**The result, with its premises.** Let HF adsorb without dissociation, one molecule per site, in equilibrium with gas at fixed pressure $p$. With coverage $\theta$ and $\beta=1/RT$, take the etch rate $r=A\theta e^{-\beta E}$ and the Langmuir isotherm

$$\frac{\theta}{1-\theta}=K_0p\,e^{\beta Q}.\tag{1}$$

Here $A$, $K_0$, the barrier $E>0$ and the released adsorption heat $Q>0$ are constants. Then $d\ln r/d\beta=Q(1-\theta)-E$, which falls as $\beta$ rises, so its zero is the maximum:

$$1-\theta_0=\frac EQ,\qquad RT_0=\frac{Q}{\ln[(Q-E)/(EK_0p)]}.$$

A finite positive $T_0$ requires $Q>E(1+K_0p)$.

**Where non-interaction enters.** Differentiating (1) at constant $Q$ assumes that adsorbed molecules do not interact. Instead, let them repel and occupy sites at random (mean field). The repulsion energy per mole of sites is $w\theta^2/2$, with $0<w<Q$. Its derivative $w\theta$ lowers the adsorption heat:

$$\ln\frac{\theta}{1-\theta}=\ln(K_0p)+\beta(Q-w\theta).\tag{2}$$

We keep $E$ constant, which means that neighbours shift the transition state as much as the adsorbed state.

**The new peak condition.** Differentiating (2) gives

$$\frac{d\ln\theta}{d\beta}=\frac{(1-\theta)(Q-w\theta)}{1+\beta w\theta(1-\theta)}.$$

At the peak this equals $E$, so

$$1-\theta=E\,\frac{1+\beta w\theta(1-\theta)}{Q-w\theta}.\tag{3}$$

Both terms in $w$ raise the vacant fraction above $E/Q$. Since $1-\theta<1$, the condition $Q>E$ remains necessary.

**The first correction.** Inserting $\theta_0$ and $\beta_0=1/RT_0$ in those terms and expanding to first order in $w$ gives

$$\delta\theta=-\theta_0(1-\theta_0)\frac wQ(1+\beta_0E).$$

Linearising (2) gives $\delta\theta/[\theta_0(1-\theta_0)]=Q\,\delta\beta-\beta_0w\theta_0$, and hence

$$\frac{\delta T}{T_0}=-\frac{\delta\beta}{\beta_0}=\frac wQ\left(\frac{2E+RT_0}{Q}-1\right).$$

To this order, repulsion cools the optimum if $2E+RT_0<Q$ and warms it if the inequality is reversed. Because $r$ is stationary in $\beta$, the change of peak height follows from (2) at fixed $\beta_0$:

$$\delta\ln r_{\max}=-\beta_0w\theta_0(1-\theta_0).$$

**A value for $w$.** Model adsorbed HF as fixed point dipoles $\mu$, normal to the surface, on a square lattice of spacing $a$ directly above an isotropic dielectric of relative permittivity $\varepsilon$. Each has a parallel image $\mu(\varepsilon-1)/(\varepsilon+1)$, which multiplies the pair energy $\mu^2/4\pi\varepsilon_0d^3$ at distance $d$ by $2\varepsilon/(\varepsilon+1)$. Summing over sites,

$$w=N_A\frac{2\varepsilon}{\varepsilon+1}\frac{\mu^2S}{4\pi\varepsilon_0a^3},\qquad S=\sum_{(i,j)\ne(0,0)}(i^2+j^2)^{-3/2},$$

with $S$ = 9.03. For Ga₂O₃ take $\varepsilon$ = 10.2, the compiled room-temperature static value along $a^*$ (Gopalan 2020), applied here to all directions and temperatures. Assumed values $\mu$ = 1 D and $a$ = 0.6 nm give $w$ = 4.59 kJ/mol.

**The size at 1 torr.** Assume further $Q$ = 100 kJ/mol, $E$ = 25 kJ/mol and $K_0$ = 10⁻⁹ torr⁻¹. The results belong to this model of HF on Ga₂O₃, not to the material.

| At the peak | Langmuir | First order | (2) and (3), solved numerically |
|---|---|---|---|
| Vacant fraction $1-\theta$ | 0.250 | 0.306 | 0.315 |
| Temperature (K) | 551 | 540 | 542 |
| Change of $\ln r_{\max}$ | 0 | -0.188 | -0.185 |

In the numerical solution the optimum temperature falls by 1.7%, while the vacant fraction rises by 26%. Reading $E/Q$ from the peak coverage with the Langmuir rule would overestimate it by the latter percentage.

Solving (1) and (2) for $\theta$ at each temperature gives the rates $r=A\theta e^{-\beta E}$ plotted here relative to the Langmuir maximum, at 1 torr with the same $Q$, $E$ and $K_0$. Repulsion with $w$ = 4.59 kJ/mol lowers the peak by 17% and moves it from 551 K to 542 K. The curves approach each other on the cold side, where the surface is nearly full in both models, and on the hot side, where few molecules remain to repel one another.

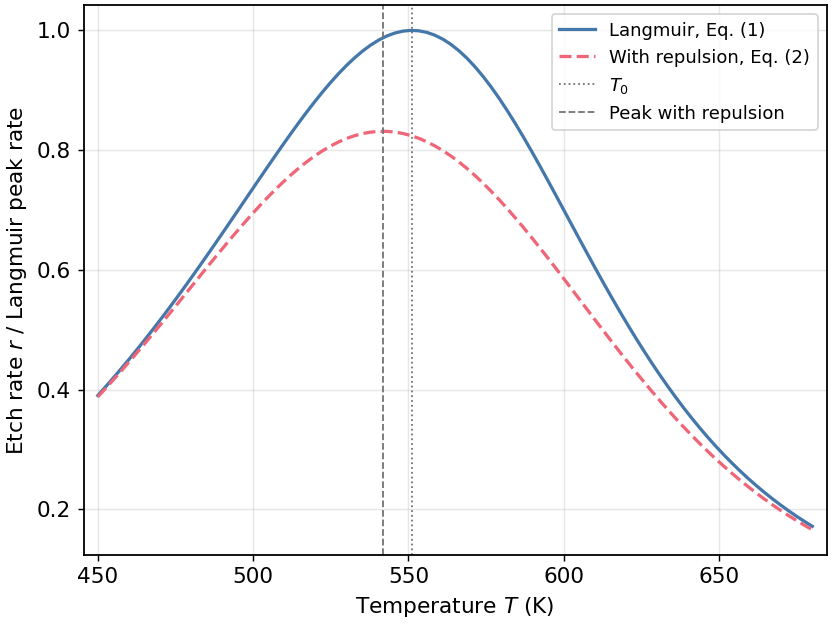

